# Order dependence and non-additivity in RVS and CSOV

## Premises and the energy function

**Student:** An energy decomposition should tell me how much of an interaction comes from polarising fragment A and how much from polarising fragment B. The relaxed complex has one energy. How can the two shares depend on the order in which I compute them, and how can they fail to add up to that energy?

**Lecturer:** A share is defined as the energy drop in a constrained minimisation, so it can depend on what is held fixed during that step. We can follow the dependence in closed form from four premises.

1. Site A sits at $z=0$ and site B at $z=R$, with fixed point charges $q_A$ and $q_B$. Units are SI. Fields and dipoles are given by their $z$ components, positive from A towards B, and a dipole points from negative to positive charge.
2. Each site can acquire a point dipole $\mu$ along the axis, at an internal cost $\mu^2/(2\alpha)$. The polarisabilities $\alpha_A$ and $\alpha_B$ are positive constants.
3. The sites interact through classical electrostatics in vacuum. The model contains no overlap, exchange, charge transfer, dispersion or higher induced multipoles.
4. A dipole that is released takes the value that minimises the energy. A dipole that is frozen keeps its current value.

The state with $\mu_A=\mu_B=0$ is the frozen reference, in which each fragment has the charge distribution it has in isolation. Its interaction energy is $q_Aq_B/(4\pi\varepsilon_0R)$. We measure the polarisation energy $U$ from this reference, so a negative $U$ means stabilisation.

**Student:** Then I need the field at each site. By Coulomb's law the permanent charges give

$$E_A=-\frac{q_B}{4\pi\varepsilon_0R^2},\qquad E_B=\frac{q_A}{4\pi\varepsilon_0R^2}. \tag{1}$$

The signs differ because a positive charge at B pushes a positive test charge at A towards negative $z$. The induced dipoles produce fields as well. Why should a single coupling constant serve for both directions, when the charges need two signs?

**Lecturer:** Build a dipole from charges $\pm Q$ a distance $d$ apart, with $\mu=Qd>0$. On its positive side the nearer charge is $+Q$, whose field points along $+z$. On its negative side the nearer charge is $-Q$, whose field there also points along $+z$. At a distance $R$ on either side the axial field is therefore

$$\frac{Q}{4\pi\varepsilon_0}\left[\frac{1}{(R-d/2)^2}-\frac{1}{(R+d/2)^2}\right]=\frac{\mu}{4\pi\varepsilon_0}\,\frac{2R}{(R^2-d^2/4)^2}.$$

Letting $d\to0$ at fixed $\mu$ gives the field $T\mu$, with

$$T=\frac{2}{4\pi\varepsilon_0R^3}>0. \tag{2}$$

A dipole $\mu$ in a field $F$ has the energy $-\mu F$. Adding the two internal costs, the energies of the dipoles in the permanent fields and the energy of one dipole in the field of the other, we obtain

$$U(\mu_A,\mu_B)=\frac{\mu_A^2}{2\alpha_A}+\frac{\mu_B^2}{2\alpha_B}-\mu_AE_A-\mu_BE_B-T\mu_A\mu_B. \tag{3}$$

**Student:** A acts on B and B acts on A. Should the last term not appear twice?

**Lecturer:** It is the energy of one pair, and a pair is counted once. You may read it as dipole B in the field $T\mu_A$ or as dipole A in the field $T\mu_B$, and both readings give the same product. It is also the term that ties the sites together. Without it, $U$ would be a function of $\mu_A$ plus a function of $\mu_B$, and each could be minimised without regard to the other.

## Releasing one site

**Student:** What does a single constrained step yield?

**Lecturer:** Freeze one dipole and release the other. The terms of (3) that contain the released dipole are $\mu^2/(2\alpha)-\mu F$, where $F$ is the total field at that site: $E_A+T\mu_B$ at A, and $E_B+T\mu_A$ at B. The partner is frozen, so $F$ is constant during the step. Completing the square gives

$$\frac{\mu^2}{2\alpha}-\mu F=\frac{(\mu-\alpha F)^2}{2\alpha}-\frac{\alpha F^2}{2}. \tag{4}$$

The minimum lies at $\mu=\alpha F$, where the square vanishes. If the dipole starts from $\mu_{\rm old}$, it changes by $\delta\mu=\alpha F-\mu_{\rm old}$, and the energy falls by the initial value of the first term on the right:

$$\Delta U=-\frac{(\delta\mu)^2}{2\alpha}. \tag{5}$$

For a site that starts unpolarised, this is $-\alpha F^2/2$. Four abbreviations will shorten the results:

$$u_A=\tfrac12\alpha_AE_A^2,\quad u_B=\tfrac12\alpha_BE_B^2,\quad C=T\alpha_A\alpha_BE_AE_B,\quad x=\alpha_A\alpha_BT^2. \tag{6}$$

The energies $u_A$ and $u_B$ are non-negative. The energy $C$ has the sign of $E_AE_B$, so by (1) it is positive for opposite charges and negative for like charges. Multiplying out shows that $C^2=4xu_Au_B$.

The pure number $x$ is a round-trip factor. A change $\delta\mu$ at A induces $\alpha_BT\,\delta\mu$ at B, which in turn induces $\alpha_A\alpha_BT^2\,\delta\mu=x\,\delta\mu$ back at A.

## Full relaxation

**Student:** If both dipoles are free, I set both derivatives of (3) to zero:

$$\mu_A=\alpha_A(E_A+T\mu_B),\qquad \mu_B=\alpha_B(E_B+T\mu_A).$$

Inserting the second equation into the first gives $(1-x)\mu_A=\alpha_A(E_A+T\alpha_BE_B)$, and exchanging the labels gives the other dipole. For $x\ne1$ the stationary values are

$$\mu_A^*=\frac{\alpha_A(E_A+T\alpha_BE_B)}{1-x},\qquad \mu_B^*=\frac{\alpha_B(E_B+T\alpha_AE_A)}{1-x}. \tag{7}$$

But premise 4 asks for a minimum, and I have found a stationary point with a denominator that can change sign.

**Lecturer:** Completing the square settles that. Apply (4) to site A with $F=E_A+T\mu_B$, expand $-\alpha_AF^2/2$, and collect the powers of $\mu_B$:

$$U=\frac{[\mu_A-\alpha_A(E_A+T\mu_B)]^2}{2\alpha_A}-u_A+\frac{1-x}{2\alpha_B}\,\mu_B^2-\mu_B(E_B+T\alpha_AE_A). \tag{8}$$

For any $\mu_B$ we can make the first term vanish by choosing $\mu_A$. What remains is a parabola in $\mu_B$ whose curvature has the sign of $1-x$. For $x>1$ the energy is unbounded below, and for $x=1$ it has no isolated minimum. For $x<1$ it has a unique minimum, which must be the stationary point (7). We therefore add a fifth premise:

$$x<1.$$

The last two terms of (8) have the form (4), with polarisability $\alpha_B/(1-x)$ and field $E_B+T\alpha_AE_A$. Their minimum is $-w_B/(1-x)$, where we define

$$\begin{aligned}w_B&=\tfrac12\alpha_B(E_B+T\alpha_AE_A)^2=u_B+C+xu_A,\\ w_A&=\tfrac12\alpha_A(E_A+T\alpha_BE_B)^2=u_A+C+xu_B.\end{aligned} \tag{9}$$

The expanded forms follow by multiplying out the squares and using (6). The fully relaxed energy is then

$$U_{\rm full}=-u_A-\frac{w_B}{1-x}=-\frac{u_A+u_B+C}{1-x}, \tag{10}$$

because the terms $xu_A$ cancel over the common denominator. In the original variables,

$$U_{\rm full}=-\frac{\alpha_AE_A^2+\alpha_BE_B^2+2T\alpha_A\alpha_BE_AE_B}{2(1-\alpha_A\alpha_BT^2)}. \tag{11}$$

This is symmetric under exchange of A and B, although we eliminated $\mu_A$ first.

## RVS: two steps from the same reference

**Student:** So the total carries no trace of an order. How does the reduced variational space scheme, RVS, divide it?

**Lecturer:** We define its polarisation steps by this rule: release one fragment while the other stays frozen in its unpolarised state, and return to the frozen reference before treating the second fragment. With $\mu_B=0$ the field at A is $E_A$, and with $\mu_A=0$ the field at B is $E_B$. Equation (5) gives

$$\Delta U_A^{\rm RVS}=-\tfrac12\alpha_AE_A^2=-u_A,\qquad \Delta U_B^{\rm RVS}=-\tfrac12\alpha_BE_B^2=-u_B. \tag{12}$$

Neither step uses the outcome of the other, so the order is immaterial. Their sum is $U_{\rm RVS}=-u_A-u_B$.

**Student:** Each site has now been polarised once. What is missing?

**Lecturer:** Neither step had both dipoles present, so the term $-T\mu_A\mu_B$ was zero in both. Define the non-additivity as the effect of releasing both sites together minus the sum of the effects of releasing them separately. From (10) and (12),

$$\delta=U_{\rm full}-U_{\rm RVS}=-\frac{C+x(u_A+u_B)}{1-x}. \tag{13}$$

To identify $C$, put the two RVS dipoles into (3) at the same time:

$$U(\alpha_AE_A,\alpha_BE_B)=-u_A-u_B-C. \tag{14}$$

Thus $-C$ is the interaction of the two dipoles that the permanent charges induce directly. The rest of $\delta$ is the energy gained when those dipoles adjust to each other.

**Student:** At least $\delta$ cannot be positive. Full relaxation has more freedom than either RVS step, so by the variational principle it must lie lower.

**Lecturer:** That argument proves $U_{\rm full}\le-u_A$ and $U_{\rm full}\le-u_B$, since each right-hand side is a value of $U$. Their sum was not obtained by evaluating $U$ at one pair of dipoles, so the argument does not show that $U_{\rm full}$ lies below it. Equation (13) shows that $\delta>0$ whenever $C<-x(u_A+u_B)$.

For a counterexample take two equal, nonzero charges. By (1) we have $E_B=-E_A=E$, and (13) becomes

$$\delta=\frac{T\alpha_A\alpha_BE^2}{1-x}\left[1-\tfrac12T(\alpha_A+\alpha_B)\right].$$

This is positive when $T(\alpha_A+\alpha_B)<2$, which holds at sufficiently large $R$. The directly induced dipoles then oppose each other, and the RVS sum overstates the stabilisation. For opposite charges $C>0$, so $\delta<0$ and the RVS sum understates it.

## CSOV: each step starts where the last one ended

**Student:** Then I would keep the first dipole in place while releasing the second, so that the coupling term is included.

**Lecturer:** That is the rule by which we define the polarisation steps of the constrained space orbital variation scheme, CSOV. Release one fragment, freeze it in its polarised state, and then release the other. Let the superscript $AB$ mean that A goes first.

The first step is the RVS step for A, and it leaves $\mu_A=\alpha_AE_A$. Site B then starts from zero in the field $E_B+T\alpha_AE_A$. Equation (5) gives

$$\Delta U_A^{AB}=-u_A,\qquad \Delta U_B^{AB}=-\tfrac12\alpha_B(E_B+T\alpha_AE_A)^2=-w_B. \tag{15}$$

With B first, exchange the labels:

$$\Delta U_B^{BA}=-u_B,\qquad \Delta U_A^{BA}=-\tfrac12\alpha_A(E_A+T\alpha_BE_B)^2=-w_A. \tag{16}$$

By (9), moving a site from first to second place changes its share by

$$\Delta U_A^{BA}-\Delta U_A^{AB}=-(C+xu_B),\qquad \Delta U_B^{AB}-\Delta U_B^{BA}=-(C+xu_A). \tag{17}$$

The whole of the mutual term $-C$ is booked to whichever site moves second, although $C$ is symmetric in the two sites. That site also receives $-xu_A$ or $-xu_B$, which is the polarisation energy it would have in the field of its partner's dipole alone.

**Student:** Since $C$ can be negative, the two terms in (17) could cancel. Might some choice of parameters make both shares independent of the order?

**Lecturer:** Suppose both differences vanish. Then $xu_A=xu_B=-C$. At finite separation $x>0$, so $u_A=u_B=u$ and $C^2=x^2u^2$. We also have the identity $C^2=4xu_Au_B=4xu^2$. Together these require $x(4-x)u^2=0$, and with $0<x<1$ this forces $u=0$. Both permanent fields would have to vanish. If there is any polarisation at all, at least one share depends on the order.

**Student:** Perhaps that is harmless bookkeeping. Successive energy differences telescope, so the two orders should give the same total.

**Lecturer:** They telescope to the energy of the final state, and the two orders end in different states. The totals are

$$U^{AB}=-u_A-u_B-C-xu_A,\qquad U^{BA}=-u_A-u_B-C-xu_B. \tag{18}$$

Both contain $-C$, which cancels in the difference:

$$U^{AB}-U^{BA}=x\,(u_B-u_A). \tag{19}$$

The totals agree precisely when $u_A=u_B$. Otherwise the lower total comes from releasing first the site with the larger RVS stabilisation. At fixed fields and for $C\ne0$, the shift of a share in (17) begins at first order in $T$, whereas the difference of the totals has no first-order term. Agreement of the totals therefore does not establish agreement of the shares. For $u_A=u_B>0$ the totals coincide, and we have just proved that the shares do not.

**Student:** Both sites have been relaxed and the coupling is included. Why is neither total equal to $U_{\rm full}$?

**Lecturer:** In the order $AB$, site A was relaxed before B had a dipole. Once B acquires one, the field at A changes, and A is no longer at its minimum. Subtract $U^{AB}=-u_A-w_B$ from the first form of (10), and do the same with the labels exchanged:

$$U_{\rm full}-U^{AB}=-\frac{x}{1-x}\,w_B,\qquad U_{\rm full}-U^{BA}=-\frac{x}{1-x}\,w_A. \tag{20}$$

By (9), $w_A$ and $w_B$ are positive multiples of squares, so neither remainder is positive. A remainder vanishes precisely when the second step of that order induces no dipole. Here your variational argument does apply, because each CSOV total is the value of $U$ at one pair of dipoles.

## Continuing the sequence

**Student:** Then I will keep alternating: A, B, A, B and so on. If that converges to the unique minimum, the memory of the starting site should disappear.

**Lecturer:** We can sum the whole sequence. Let step $n$ change a dipole by $\delta\mu_n$, and let $\alpha_n$ be the polarisability of the site released in that step. For $n\ge3$ this site was at its minimum after step $n-2$. Since then its field has changed by $T\,\delta\mu_{n-1}$, so $\delta\mu_n=\alpha_nT\,\delta\mu_{n-1}$. Equation (5) gives

$$\Delta U_n=-\tfrac12\alpha_nT^2(\delta\mu_{n-1})^2=\alpha_n\alpha_{n-1}T^2\,\Delta U_{n-1}=x\,\Delta U_{n-1}. \tag{21}$$

The last equality holds because consecutive steps act on different sites. Starting with A, the energy changes are therefore

$$-u_A,\quad -w_B,\quad -xw_B,\quad -x^2w_B,\quad\dots$$

The geometric series converges because $x<1$, and the total is $-u_A-w_B/(1-x)$. That is (10), so you are right about the total.

Now credit each step to the site that moved, and call the accumulated shares $S_A$ and $S_B$. In this order A owns the odd steps and B the even ones. Each site's series has the ratio $x^2$, apart from the very first step:

$$\begin{aligned}S_A^{AB}&=-u_A-\frac{xw_B}{1-x^2}=-\frac{u_A+xu_B+xC}{1-x^2},\\ S_B^{AB}&=-\frac{w_B}{1-x^2}=-\frac{u_B+xu_A+C}{1-x^2}.\end{aligned} \tag{22}$$

Exchanging the labels gives the shares for the other order, in particular $S_A^{BA}=-(u_A+xu_B+C)/(1-x^2)$. On subtraction the terms in $u_A$ and $u_B$ cancel, leaving $-C(1-x)/(1-x^2)$. Hence

$$S_A^{BA}-S_A^{AB}=-\frac{C}{1+x},\qquad S_B^{BA}-S_B^{AB}=+\frac{C}{1+x}. \tag{23}$$

The two sequences reach the same dipoles and the same energy, yet for $C\ne0$ they assign different shares.

**Student:** How can two paths between the same end points disagree, if the energy is a function of state?

**Lecturer:** The total change is the line integral of $dU$, which is fixed by the end points. The share of A is the line integral of $(\partial U/\partial\mu_A)\,d\mu_A$ alone. For this to be the differential of a function of state, equality of mixed partial derivatives would require its coefficient to be independent of $\mu_B$. From (3), however,

$$\frac{\partial^2U}{\partial\mu_A\,\partial\mu_B}=-T\ne0.$$

The share of A is thus a property of the path taken through the plane of the two dipoles.

**Student:** I can still remove the order by averaging the two converged results. The mean shares add up to $U_{\rm full}$, and for A the mean is

$$\bar S_A=-\frac{u_A+xu_B}{1-x^2}-\frac{C}{2(1-x)}. \tag{24}$$

Is that not the polarisation energy of A?

**Lecturer:** It is an additive definition that is free of order, but those two properties do not single it out. Assign to each site the quantity $P=-\mu^*E/2$, built from its relaxed dipole and its permanent field. Equation (7) gives

$$P_A=-\frac{u_A+C/2}{1-x},\qquad P_B=-\frac{u_B+C/2}{1-x}. \tag{25}$$

These also add up to (10), and they involve no order. Yet

$$\bar S_A-P_A=-\frac{x\,(u_B-u_A)}{1-x^2}, \tag{26}$$

which is nonzero whenever $u_A\ne u_B$. The five premises fix the total. Dividing it between the sites requires a further convention.

## Numerical illustration: Na⁺···Cl⁻

**Student:** How large are these effects for an ion pair?

**Lecturer:** Let A be Na⁺ and B be Cl⁻, with charges $+e$ and $-e$, at $R$ = 2.36 Å. Write each polarisability as $\alpha=4\pi\varepsilon_0v$, where $v$ is the polarisability volume. We take the assumed round values $v_A$ = 0.15 Å³ and $v_B$ = 3 Å³, so the results are those of this model of the ion pair.

By (1) both fields point from the cation to the anion, and both equal 25.9 V/nm. With $K=e^2/(4\pi\varepsilon_0)$, the definitions (6) become

$$u_A=\frac{Kv_A}{2R^4},\quad u_B=\frac{Kv_B}{2R^4},\quad C=\frac{2Kv_Av_B}{R^7},\quad x=\frac{4v_Av_B}{R^6}. \tag{27}$$

Their values are $u_A$ = 34.8 meV, $u_B$ = 696.3 meV, $C$ = 31.8 meV and $x$ = 0.0104. The fifth premise requires $R>(4v_Av_B)^{1/6}$, that is, a separation above 1.10 Å, and it is satisfied. Equation (10) gives $U_{\rm full}$ = -770.9 meV.

The table lists the shares in meV, each entry rounded separately. The remainder is $U_{\rm full}$ minus the sum of the two shares.

| Scheme | Na⁺ share | Cl⁻ share | Sum | Remainder |
|---|---|---|---|---|
| RVS, (12) | -34.8 | -696.3 | -731.1 | -39.8 |
| CSOV, Na⁺ first, (15) | -34.8 | -728.4 | -763.3 | -7.7 |
| CSOV, Cl⁻ first, (16) | -73.9 | -696.3 | -770.2 | -0.8 |
| Continued, Na⁺ first, (22) | -42.4 | -728.5 | -770.9 | 0 |
| Continued, Cl⁻ first | -73.9 | -697.1 | -770.9 | 0 |
| Mean of both continued orders, (24) | -58.1 | -712.8 | -770.9 | 0 |
| Dipole times field, (25) | -51.2 | -719.7 | -770.9 | 0 |

**Student:** The two CSOV totals differ by 6.9 meV, which is 0.89 percent of the full energy. Yet the sodium share more than doubles when the order is reversed. How does so small an $x$ allow that?

**Lecturer:** The relative change of a share is governed by the polarisability of the partner, whereas $x$ contains the product of both. Since the two fields are equal, (9) gives

$$\frac{w_A}{u_A}=\left(1+\frac{2v_B}{R^3}\right)^2,\qquad \frac{w_B}{u_B}=\left(1+\frac{2v_A}{R^3}\right)^2. \tag{28}$$

The dipole induced on the anion raises the field at the cation by the fraction $2v_B/R^3$ = 0.456, which multiplies the cation's share by 2.12. The dipole induced on the cation raises the field at the anion by the fraction $2v_A/R^3$ = 0.0228, which multiplies the anion's share by 1.05. The product of the two fractions is $x$.

The shares that the different conventions assign to Na⁺ fan out as the ions approach, as the figure shows by plotting them in units of the RVS value $-u_A$ against $R$, at fixed $v_A$ = 0.15 Å³ and $v_B$ = 3 Å³. The top curve, CSOV with Cl⁻ first, is the ratio $w_A/u_A$ of (28), whose excess over 1 decays as $4v_B/R^3$ at large separation. The two order-free definitions, (24) and (25), lie between the two CSOV results, but they do not agree with each other.

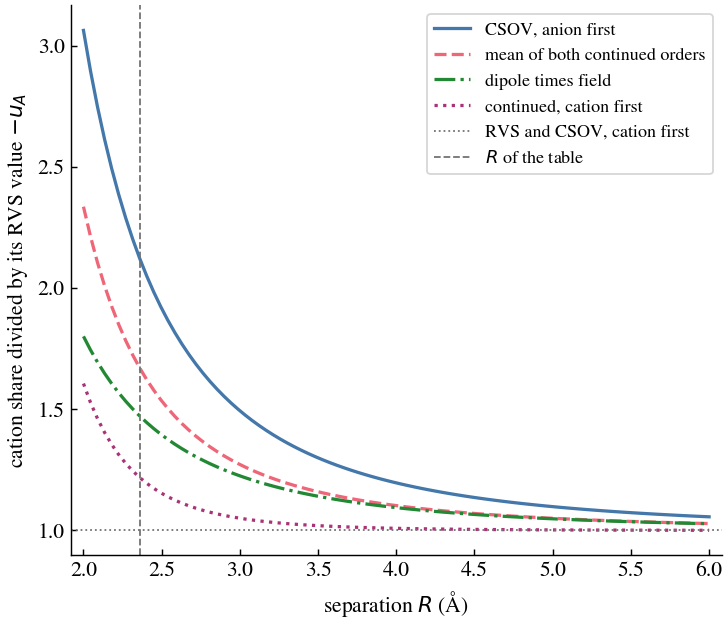

The totals fall in the order $U_{\rm full}<U^{BA}<U^{AB}<U_{\rm RVS}$, as (18) to (20) require for $C>0$ and $u_B>u_A$. RVS misses 5.2 percent of the full polarisation energy, an amount larger in magnitude than the entire share it assigns to Na⁺. Continuing the CSOV sequence removes the remainder, but by (23) the choice of starting site still moves 31.5 meV from one ion to the other.